# Which bond has the stronger hopping?

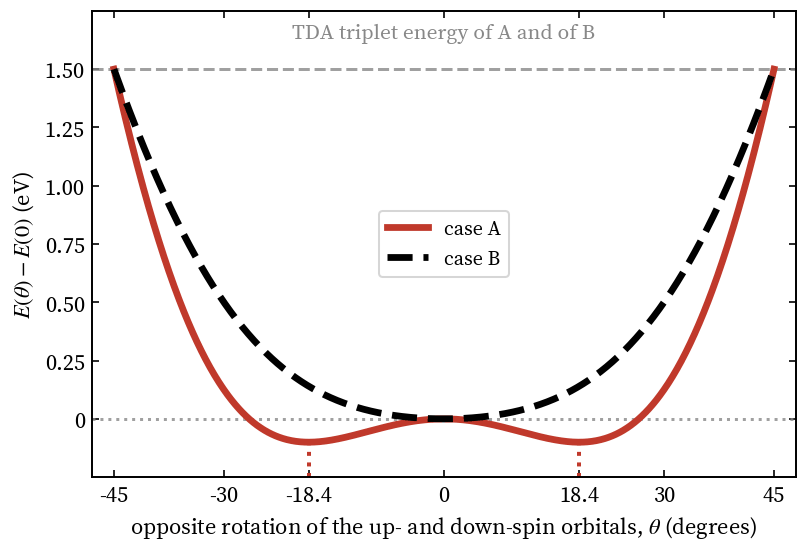

**Anahera:** Two electrons on two sites, treated in a mean-field model. Rotating the orbitals pushes up-spin to one site and down-spin to the other. Hopping resists that, and black lies above red almost everywhere. So B has the stronger hopping.

**Davit:** I say A has. The height mixes two things:

$$E(\theta)-E(0)=2t(1-\cos2\theta)-\tfrac{S}{2}\sin^2 2\theta$$

The hopping energy $t$ makes separating the spins costly; the exchange strength $S$ rewards it.

**Anahera:** Then a low red curve could mean small $t$ or large $S$. How do you tell?

## Two readings, two unknowns

**Davit:** Go to the bottom of a red well. Zero slope away from the centre requires $\cos2\theta=2t/S$. Take the angle marked below it, double it, and find the cosine.

**Anahera:** 0.80. So $2t=0.80\,S$. That's only a ratio.

**Davit:** The right edge sets the scale. At 45° the formula leaves $2t-S/2$.

**Anahera:** Which is $0.80\,S-0.50\,S=0.30\,S$. Setting that equal to the height where the curves meet gives $S=5.0$ eV and $t=2.0$ eV. The well should then be $(S-2t)^2/(2S)=0.10$ eV deep, and the red curve agrees. But B has no well to measure.

**Davit:** That absence is enough. Without side wells, $S\le 2t$. Combine this with the same edge height.

**Anahera:** $2t=1.5+S/2$, in eV, so $S$ can be at most 3 and $t$ at most 1.5. A does have the stronger hopping! Its exchange is stronger still, so the unrotated closed shell sits on a ridge.

**Davit:** Now look at the grey dashed line. The Tamm–Dancoff approximation (TDA) gives a triplet energy of $2t-S/2$ here, the same combination as at the edge.

**Anahera:** So one TDA energy fits both a stable closed shell and an unstable one. The curvature at the centre, which follows $2t-S$, tells them apart.